Order of the Stoner transition from the band shape

The shape of the density of states near the Fermi level fixes the sign of the m⁴ term in the Stoner energy. A negative sign forces a first-order transition. A positive sign gives a continuous onset, provided that no distant magnetized state has already taken over. Both statements are derived here at T = 0 and fixed filling.

1. Premises and conventions

• One-band Hubbard model on a translation-invariant lattice, with on-site repulsion U ≥ 0.
• n = n↑ + n↓ is the number of electrons per site, 0 < n < 2, and is held fixed. The magnetization is m = n↑ − n↓, so n↑ = (n + m)/2 and n↓ = (n − m)/2. By spin symmetry m ≥ 0 suffices, with largest value M = min(n, 2 − n).
• N(ε) is the density of states per site and per spin. It is positive and smooth inside a single band of finite width, and it integrates to 1.
• The states compared are uniform Slater determinants with collinear spins (Hartree–Fock). Antiferromagnetic, spiral and correlated states are outside the comparison.
• μ₀ is the Fermi level at m = 0. N, N′ and N″ without an argument denote the density of states and its energy derivatives at μ₀.

2. Energy at fixed filling

Let μ(ν) be the level up to which one spin band is filled when it holds ν electrons per site, and let e(ν) be its band energy:

  ν = ∫ N(ε) dε,  e(ν) = ∫ ε N(ε) dε,  both from the band bottom to μ(ν).

In a determinant with collinear spins the two spin species are uncorrelated, so ⟨n_i↑ n_i↓⟩ = n↑ n↓ = (n² − m²)/4. For given n↑ and n↓ the band energy is lowest when each spin band is filled from the bottom. The energy per site is therefore

  E(m) = K(m) + U(n² − m²)/4,  K(m) = e((n + m)/2) + e((n − m)/2).  (1)

3. Derivatives of the band energy

Differentiating the filling condition gives 1 = N(μ) dμ/dν, so dμ/dν = 1/N(μ). Then, with N and its derivatives taken at μ(ν),

  e′ = μ N(μ) dμ/dν = μ
  e″ = 1/N
  e‴ = (1/N) d(1/N)/dμ = −N′/N³
  e⁗ = (1/N) d(−N′/N³)/dμ = (1/N)(−N″/N³ + 3N′²/N⁴) = (3N′² − N N″)/N⁵.  (2)

4. Expansion in m

K(m) is even in m, so the odd orders cancel and the even orders of the two spin bands add:

  K(m) − K(0) = e″ (m/2)² + e⁗ (m/2)⁴/12 + O(m⁶) = e″ m²/4 + e⁗ m⁴/192 + O(m⁶),

with the derivatives taken at ν = n/2. Adding −U m²/4 from (1) gives

  E(m) − E(0) = a m² + b m⁴ + O(m⁶),
  a = (1 − U N)/(4N),  b = (3N′² − N N″)/(192 N⁵).  (3)

The state m = 0 is a local minimum for U N < 1 and a local maximum for U N > 1.

If b > 0 and U N is slightly above 1, the condition 2a m + 4b m³ = 0 has the solution m² = −a/(2b), that is

  m² = 24 N⁴ (U N − 1)/(3N′² − N N″)  (4)

to leading order in U N − 1. The second derivative of a m² + b m⁴ there is 2a + 12b m² = −4a > 0, so this is a minimum, and m grows as (U N − 1)^(1/2).

5. From the local to the global minimum

The expansion describes small m. To compare all m, define for 0 < m ≤ M

  R(m) = [K(m) − K(0)]/m²,  so that  E(m) − E(0) = m² [R(m) − U/4].  (5)

By (3), R(m) = 1/(4N) + b m² + O(m⁴), hence R(0) = 1/(4N) by continuity. A magnetized state lies below m = 0 as soon as U exceeds

  Uc = 4 min R(m), with the minimum taken over 0 ≤ m ≤ M.  (6)

Three cases follow.

(i) b < 0. R(m) falls below R(0) at small m, so Uc < 1/N. The minimum of R lies at nonzero m. Just above Uc, R(m) < U/4 holds only close to such minima, so m jumps from zero to a nonzero value: the transition is first order.

(ii) b > 0 and R(m) > R(0) for all 0 < m ≤ M. Then Uc = 1/N. Just above Uc, R(m) < U/4 holds only close to m = 0, so the ground state is the minimum (4): the transition is continuous.

(iii) b > 0, but R(m) < R(0) at some larger m. Then Uc < 1/N and the transition is first order, despite the positive quartic term.

If b = 0, the next nonvanishing term of R decides the local behaviour.

Metamagnetism. In cases (i) and (iii), let m₁ > 0 be the smallest m at which R is minimal, and add a field term −h m to the energy. Slightly below Uc the state m₁ costs δ = m₁²(Uc − U)/4 at h = 0, and m = 0 is the ground state. At h = 2δ/m₁ the energy of m₁ relative to E(0) is δ − h m₁ = −δ. The state near m = 0 gains h²/(4a) to leading order, which is proportional to δ² and so is smaller than δ for U close enough to Uc. Between 0 and m₁ there is a barrier, since R(m) > Uc/4 there, and its height stays nonzero as δ and h go to zero. The magnetization therefore jumps across the barrier at a field between 0 and 2δ/m₁.

6. A sufficient condition on the band shape

Suppose 3N′² − N N″ > 0 at every energy inside the band. By (2), e⁗ > 0, so

  K⁗(m) = [e⁗(n↑) + e⁗(n↓)]/16 > 0.

Since K is even, K‴(0) = 0. Hence K‴(m) > 0 for m > 0, and K″ increases with m. Taylor's formula with integral remainder and K′(0) = 0 give

  R(m) = ∫₀¹ (1 − s) K″(s m) ds,  K′(m)/m = ∫₀¹ K″(s m) ds.  (7)

Both increase with m, so R(m) > R(0) and case (ii) applies. Moreover, E′(m) = m [K′(m)/m − U/2] changes sign once, from negative to positive, when U lies between 1/N and

  U_sat, defined by U_sat/2 = K′(M)/M.

The magnetization then grows continuously from 0 at U = 1/N to M at U_sat. Because K′ = [μ(n↑) − μ(n↓)]/2, it obeys

  μ(n↑) − μ(n↓) = U m.  (8)

7. A band shape with the opposite sign

Take N(ε) = A ε^p with −1/2 < p < 0, for energies from the band bottom ε = 0 up to at least μ(n), and n ≤ 1. Then

  3N′² − N N″ = A² p(2p + 1) ε^(2p−2) < 0.

Now K″ decreases with m, and by (7) so do R(m) and K′(m)/m. An interior stationary point of E is therefore a maximum, and the ground state is either m = 0 or m = n. The band energy is e(ν) = c ν^q with q = (p + 2)/(p + 1) and c > 0. Equation (6) with the minimum at m = n gives

  Uc = 4 [e(n) − 2e(n/2)]/n²,  Uc N = (2^q − 2)/[q(q − 1)].

Since R(n) < R(0), this product is below 1. The system jumps directly to full polarization before the Stoner condition U N = 1 is reached.

8. Numerical illustration: semi-elliptic band at n = 0.5

Let the band extend from −D to D, and write x = ε/D:

  N(ε) = (2/(πD)) √(1 − x²),  ν(x) = 1/2 + [x √(1 − x²) + arcsin x]/π.

Differentiating,

  N′ = −(2/(πD²)) x (1 − x²)^(−1/2),  N″ = −(2/(πD³)) (1 − x²)^(−3/2),
  3N′² − N N″ = (4/(π²D⁴)) (1 + 3x²)/(1 − x²) > 0.

The condition of section 6 holds throughout the band, so the transition is continuous. With x₀ = μ₀/D, equation (4) becomes

  m² = (96/π²) (1 − x₀²)³/(1 + 3x₀²) · (U N − 1).  (9)

At m = 0 each spin band holds n/2 electrons per site. Solving ν(x₀) = n/2 gives:

• Fermi level: x₀ = −0.404
• density of states: N = 0.582/D
• quartic coefficient: b = 0.0561 D
• onset: Uc = 1/N = 1.72 D
• amplitude: m = 1.96 (U N − 1)^(1/2) near the onset

At full polarization the majority band is half filled, so μ(n) = 0, while the empty minority band has μ(0) = −D. Equation (8) then gives U_sat = D/n = 2 D.

Now choose U = 1.75 D, which lies between Uc and U_sat. Here U N − 1 = 0.0191, and the two levels of description give:

• quartic expansion, equation (9): m = 0.271
• full Hartree–Fock condition (8) at fixed n: m = 0.256

The quartic result is larger by 5.6 percent; the difference comes from the terms of order m⁶ and higher in (3).

The quartic expansion (9) is compared with the full Hartree–Fock condition (8) in a plot of m against U/D, from just above Uc to just below U_sat, with n = 0.5 held fixed. The two curves merge at the onset and separate as U grows. The quartic curve crosses m = n well before U_sat, whereas the full solution approaches full polarization only as U nears U_sat.

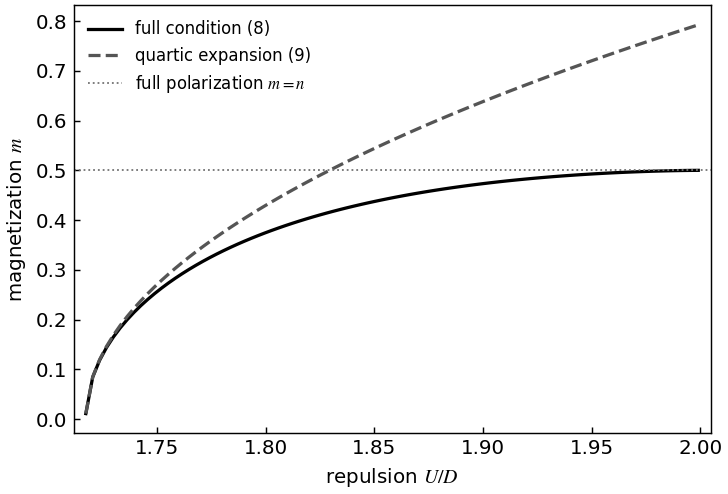

The energy follows from e = −(2D/(3π)) (1 − x²)^(3/2), evaluated at the Fermi level of each spin band. Relative to the unmagnetized state, the full solution has E(m) − E(0) = −2.80 × 10⁻⁴ D per site. At this U the model band is thus a partially polarized ferromagnet within the stated set of states, reached continuously from m = 0.